Dear colleague,

The sodium error of your pH glass follows from two properties of the glass: how strongly its fixed sites prefer hydrogen ions to sodium ions, and how fast each ion moves among those sites. I derive the electrode law below in two ways, first from the potential inside the glass and then from transport numbers without that potential. An example at pH 13 follows, and then a list of what each route assumes.

\section*{The system and the result}

Take a model lithium silicate glass of thickness $d$. Its negative sites are immobile and have a constant density $X$. Every site charge is balanced by mobile cations of one common charge number $z$; for H$^+$, Na$^+$ and Li$^+$, $z=1$. Anions do not enter the glass. The sample touches the face $x=0$ and contains no lithium; the inner solution touches the face $x=d$ and has a fixed composition. The temperature $T$ is uniform.

Let $a_k$ be the activity of ion $k$ in the sample, $a_k'$ its activity in the inner solution, and $y_k$ the fraction of site charge that it balances in the glass, so that $\sum_k y_k=1$. The potential $E$ is counted as inner side minus sample side. The potentials of the two reference electrodes, liquid junction included, are taken as constant. The primary ion is $i$ and the interfering ion is $j$.

The non-ideality of the glass is described by one positive constant $n$, the same for all ions: the chemical potential of ion $k$ in the glass is $\bar\mu_k^\circ+nRT\ln y_k$. The ideal glass has $n=1$. For the exchange of $j$ from solution against $i$ from glass, the equilibrium constant is
\begin{equation}
K^{\mathrm{ex}}_{ij}=\left(\frac{y_j}{y_i}\right)^{n}\frac{a_i}{a_j}.
\label{exchange}
\end{equation}
With mobilities $u_k$ that are constant throughout the glass, the result to be proved is
\begin{equation}
E=E^0+\frac{RT}{zF}\ln\left[a_i^{1/n}+(K_{ij}a_j)^{1/n}\right]^n,
\qquad
K_{ij}=K^{\mathrm{ex}}_{ij}\left(\frac{u_j}{u_i}\right)^{n}.
\label{result}
\end{equation}
For $n=1$ this is the Nikolsky--Eisenman equation,
\begin{equation}
E=E^0+\frac{RT}{zF}\ln\left(a_i+K_{ij}a_j\right),
\qquad K_{ij}=K^{\mathrm{ex}}_{ij}\,\frac{u_j}{u_i}.
\label{NE}
\end{equation}

\section*{First derivation: adding up the potential}

This route follows the electric potential $\phi$ from the sample, through the glass, to the inner solution.

\paragraph{The sample face.} Let $\phi_s$ be the potential of the sample and $\phi(0)$ that of the first electroneutral plane of the glass. Exchange equilibrium makes the electrochemical potential of each ion equal on the two sides:
\begin{equation}
\mu_k^\circ+RT\ln a_k+zF\phi_s=\bar\mu_k^\circ+nRT\ln y_k(0)+zF\phi(0).
\end{equation}
Define $\kappa_k=\exp[(\mu_k^\circ-\bar\mu_k^\circ)/RT]$. Solving for the occupancy gives
\begin{equation}
y_k(0)=(\kappa_k a_k)^{1/n}\exp\left[-\frac{zF(\phi(0)-\phi_s)}{nRT}\right].
\label{occ}
\end{equation}
Dividing this equation for $j$ by that for $i$ and raising the quotient to the power $n$ shows that $K^{\mathrm{ex}}_{ij}=\kappa_j/\kappa_i$. The occupancies add up to one, which fixes the boundary potential:
\begin{equation}
\phi(0)-\phi_s=\frac{nRT}{zF}\ln\sum_k(\kappa_k a_k)^{1/n}.
\label{boundary}
\end{equation}
Putting this back into (\ref{occ}) gives the surface composition,
\begin{equation}
y_k(0)=\frac{(\kappa_k a_k)^{1/n}}{\sum_l(\kappa_l a_l)^{1/n}}.
\label{surface}
\end{equation}

\paragraph{The interior.} Each ion moves down the gradient of its own electrochemical potential. Its molar flux is
\begin{equation}
J_k=-u_k c_k\frac{\partial}{\partial x}\left(nRT\ln y_k+zF\phi\right)
=-u_kX\left(nRT\frac{\partial y_k}{\partial x}+zFy_k\frac{\partial\phi}{\partial x}\right),
\label{flux}
\end{equation}
where $c_k=Xy_k$ is the concentration. Conservation of each ion reads $\partial c_k/\partial t=-\partial J_k/\partial x$. Summed over the ions, the left side vanishes because $\sum_kc_k=X$ is constant. The sum $\sum_kJ_k$ is therefore the same at every plane, and at open circuit it is zero. Summing (\ref{flux}) then gives
\begin{equation}
\frac{\partial\phi}{\partial x}=-\frac{nRT}{zF}\,
\frac{\partial}{\partial x}\ln S,
\qquad S(x,t)=\sum_k u_ky_k(x,t).
\label{field}
\end{equation}
The right side is a complete derivative in $x$. At any fixed time it integrates to
\begin{equation}
\phi(d)-\phi(0)=\frac{nRT}{zF}\ln\frac{S(0)}{S(d)}.
\label{diffusion}
\end{equation}
The concentration profile governs the field at each point, but the potential difference between the faces depends on the two face compositions alone. This is where the profile, and with it the time, drops out.

\paragraph{The inner face and the sum.} At $x=d$ the equilibrium condition is the same, with $a_k'$ in place of $a_k$ and the inner potential $\phi_{\mathrm{in}}$ in place of $\phi_s$. By (\ref{surface}), each face value of $S$ is a quotient,
\begin{equation}
S(0)=\frac{\sum_ku_k(\kappa_ka_k)^{1/n}}{\sum_k(\kappa_ka_k)^{1/n}},
\qquad
S(d)=\frac{\sum_ku_k(\kappa_ka_k')^{1/n}}{\sum_k(\kappa_ka_k')^{1/n}}.
\end{equation}
Adding the boundary potential at the sample and the diffusion potential, and subtracting the boundary potential at the inner face, cancels both denominators:
\begin{equation}
\phi_{\mathrm{in}}-\phi_s=\frac{nRT}{zF}\ln
\frac{\sum_ku_k(\kappa_ka_k)^{1/n}}{\sum_ku_k(\kappa_ka_k')^{1/n}}.
\label{total}
\end{equation}
The lower sum is constant because the inner solution is fixed. In the upper sum, lithium has zero activity, which leaves $i$ and $j$. Taking out the factor $u_i\kappa_i^{1/n}$ leaves
\begin{equation}
a_i^{1/n}+\frac{u_j}{u_i}\left(\frac{\kappa_j}{\kappa_i}\right)^{1/n}a_j^{1/n}
=a_i^{1/n}+(K_{ij}a_j)^{1/n},
\end{equation}
with $K_{ij}$ as in (\ref{result}). The extracted factor, the lower sum and the reference potentials make up $E^0$. This proves (\ref{result}).

\section*{Second derivation: transport numbers and reciprocity}

This route uses neither the potential inside the glass nor the site density. It starts from two properties that can be defined by experiments on uniform pieces of glass: an exchange isotherm and the share of current carried by each ion.

\paragraph{Virtual solutions.} Cut the glass in thought into thin slices parallel to its faces. Between neighbouring slices imagine a solution, with activities $a_k^*$ and potential $\phi^*$, in exchange equilibrium with the glass at the cut. Such a solution changes no electrochemical potential and hence no flux. At the two faces, choose the real solutions.

\paragraph{One slice.} Across a slice, the chemical potentials of the ions in the virtual solutions differ by $d\mu_l=RT\,d\ln a_l^*$ and the electric potentials by $d\phi^*$. The linear flux laws, with coupling between the ions allowed, are
\begin{equation}
J_k=-\sum_l\Lambda_{kl}\left(d\mu_l+zF\,d\phi^*\right),
\qquad \Lambda_{kl}=\Lambda_{lk}.
\label{onsager}
\end{equation}
The symmetry is Onsager's reciprocal relation, in the absence of a magnetic field.

First place equal solutions on both sides of the slice and apply a voltage. Then every $d\mu_l$ vanishes, and ion $k$ carries the fraction
\begin{equation}
t_k=\frac{\sum_l\Lambda_{kl}}{\sum_{m,l}\Lambda_{ml}}
\end{equation}
of the current. Now restore the composition difference and open the circuit. No charge accumulates in the glass, so $\sum_kJ_k=0$ at each slice. Summing (\ref{onsager}) over $k$ and using the symmetry gives
\begin{equation}
zF\,d\phi^*=-\sum_lt_l\,d\mu_l=-RT\sum_lt_l\,d\ln a_l^*.
\label{emf}
\end{equation}
The transport numbers of the first experiment thus give the open-circuit voltage of the second.

\paragraph{The transport numbers.} Let the currents of two ions in uniform glass stand in the ratio $t_k/t_i=u_ky_k/(u_iy_i)$, with a constant mobility ratio. The exchange isotherm (\ref{exchange}) gives $y_k/y_i=(K^{\mathrm{ex}}_{ik}a_k^*/a_i^*)^{1/n}$. Together they yield
\begin{equation}
\frac{t_k}{t_i}=\left(\frac{K_{ik}a_k^*}{a_i^*}\right)^{1/n},
\qquad K_{ik}=K^{\mathrm{ex}}_{ik}\left(\frac{u_k}{u_i}\right)^n,
\qquad K_{ii}=1.
\end{equation}
Since the transport numbers add up to one,
\begin{equation}
t_k=\frac{(K_{ik}a_k^*)^{1/n}}{Q},
\qquad Q=\sum_l(K_{il}a_l^*)^{1/n}.
\label{tk}
\end{equation}

\paragraph{The stack of slices.} The differential of $Q$ is
\begin{equation}
dQ=\frac1n\sum_k(K_{ik}a_k^*)^{1/n}\,d\ln a_k^*.
\end{equation}
Hence $\sum_kt_k\,d\ln a_k^*=n\,d\ln Q$, and (\ref{emf}) becomes
\begin{equation}
d\phi^*=-\frac{nRT}{zF}\,d\ln Q.
\end{equation}
Adding the slices from the sample to the inner solution gives
\begin{equation}
\phi_{\mathrm{in}}-\phi_s=\frac{nRT}{zF}\ln\frac{Q_{\mathrm{sample}}}{Q_{\mathrm{inner}}}.
\end{equation}
The sequence of virtual solutions does not matter, because $d\ln Q$ is a complete differential of the activities. The lithium activity may tend to zero at the sample, since $Q$ stays finite there. With $Q_{\mathrm{sample}}=a_i^{1/n}+(K_{ij}a_j)^{1/n}$ and $Q_{\mathrm{inner}}$ constant, (\ref{result}) follows again.

This route also gives a reading of the electrode slope. Differentiating (\ref{result}) at fixed $a_j$ gives
\begin{equation}
\frac{\partial E}{\partial\ln a_i}=\frac{RT}{zF}\,
\frac{a_i^{1/n}}{a_i^{1/n}+(K_{ij}a_j)^{1/n}}=\frac{RT}{zF}\,t_i,
\label{slope}
\end{equation}
where $t_i$ is taken in the glass at the sample face. The slope you measure, divided by the Nernst slope, is the transport number of the primary ion in that glass.

\section*{The sodium error at high pH}

Set $i=\mathrm{H}$ and $j=\mathrm{Na}$, with $\mathrm{pH}=-\log_{10}a_{\mathrm H}$. A meter that converts $E$ by the Nernst law, with the same $E^0$, shows an apparent pH below the true one by
\begin{equation}
\delta=n\log_{10}\left[1+\left(\frac{K_{\mathrm{HNa}}a_{\mathrm{Na}}}{a_{\mathrm H}}\right)^{1/n}\right].
\label{error}
\end{equation}

Consider an ideal model glass at 298.15 K with an assumed exchange constant $K^{\mathrm{ex}}_{\mathrm{HNa}}$ of 10⁻¹² and an assumed mobility ratio $u_{\mathrm{Na}}/u_{\mathrm H}$ of 0.1. Its selectivity coefficient is 1.00 × 10⁻¹³. At pH 13 and a sodium activity of 0.5, the potential lies 10.4 mV above its value without sodium at the same pH. The meter reads pH 12.82, an error of 0.176 units. By (\ref{slope}) the local slope is 39.4 mV per pH unit, against a Nernst slope of 59.2 mV.

The surface is more changed than the reading suggests: sodium holds a fraction 0.833 of the sites there. Relative to the sodium-free sample, the boundary potential rises by 46.0 mV, while the diffusion potential changes by −35.6 mV. Their sum is the shift stated above.

To see the profile drop out, let the inner solution contain H$^+$ as its sole cation, and let lithium have an assumed mobility of 0.3 times that of H$^+$. With $s=x/d$, take the assumed profiles
\begin{equation}
y_{\mathrm{Li}}=4bs(1-s),\qquad
y_{\mathrm{Na}}=y_{\mathrm{Na}}(0)\,(1-y_{\mathrm{Li}})(1-s)^p,
\end{equation}
with H$^+$ on the remaining sites. An instant with $b$ = 0.9 and $p$ = 8 has a potential difference of −10.1 mV from the sample face to mid-glass; one with $b$ = 0.5 and $p$ = 1 has −15.8 mV. From face to face, integration of (\ref{field}) gives −35.6 mV and −35.6 mV.

Now compare a second model glass with the same $K_{\mathrm{HNa}}$ and the same mobility ratio, but $n=2$. By (\ref{result}) its exchange constant must be 1.00 × 10⁻¹¹. The errors at pH 13 are:

\begin{center}
\begin{tabular}{ccc}
$a_{\mathrm{Na}}$ & $\delta$ for $n=1$ & $\delta$ for $n=2$\\ \hline
0.1 & 0.0414 & 0.239\\
0.5 & 0.176 & 0.465\\
1 & 0.301 & 0.602
\end{tabular}
\end{center}

In each row the non-ideal glass has the larger error, so $K_{\mathrm{HNa}}$ alone does not determine your correction. For a fit, rearrange (\ref{error}) to
\begin{equation}
10^{\delta/n}-1=\left(\frac{K_{\mathrm{HNa}}a_{\mathrm{Na}}}{a_{\mathrm H}}\right)^{1/n}.
\end{equation}
At fixed pH, choose $n$ so that the logarithm of the left side against $\ln a_{\mathrm{Na}}$ has slope $1/n$; the intercept then gives $K_{\mathrm{HNa}}$. A separate analysis of the surface composition gives $K^{\mathrm{ex}}_{\mathrm{HNa}}$ through (\ref{exchange}), and the quotient of the two constants is $(u_{\mathrm{Na}}/u_{\mathrm H})^n$.

The sodium error sets in at a lower pH for the glass with $n=2$ than for the ideal glass, and it is the larger of the two over the whole range shown. The curves give $\delta$ from (\ref{error}) against the true pH, with $a_{\mathrm{Na}}$ held at 0.5 and the same $K_{\mathrm{HNa}}$ of 1.00 × 10⁻¹³ for both glasses.

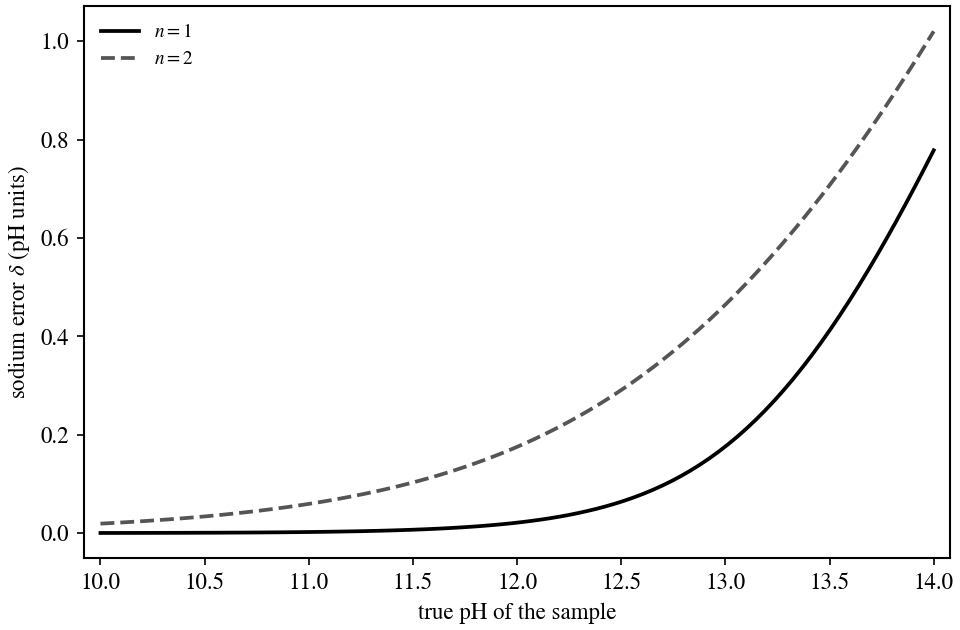

\section*{What each route assumes}

Both routes assume uniform temperature, mobile ions of equal charge, no anions in the glass, exchange equilibrium at both faces, a fixed inner solution and constant reference potentials. Both take $n$, the exchange constants and the mobility ratios as constant from face to face. Both set the current through every plane to zero. The profile may still be changing; $E$ stays constant under these premises as long as the sample activities do.

The first route assumes in addition that the site density is constant and that the mobile ions balance it at every plane. It uses this twice: to obtain the boundary potential from the occupancies, and to show that the total flux is uniform. It also assumes that each ion responds to its own electrochemical gradient and to no other.

The second route assumes linear flux laws and Onsager reciprocity. It permits coupled fluxes, provided that the transport numbers keep the stated ratio to the occupancies. It needs the ratios of occupancies and not their sum, so the site density does not enter its algebra. In exchange, it takes the isotherm and the transport ratio as given properties of the glass, and it yields the total potential without dividing it into boundary and diffusion parts.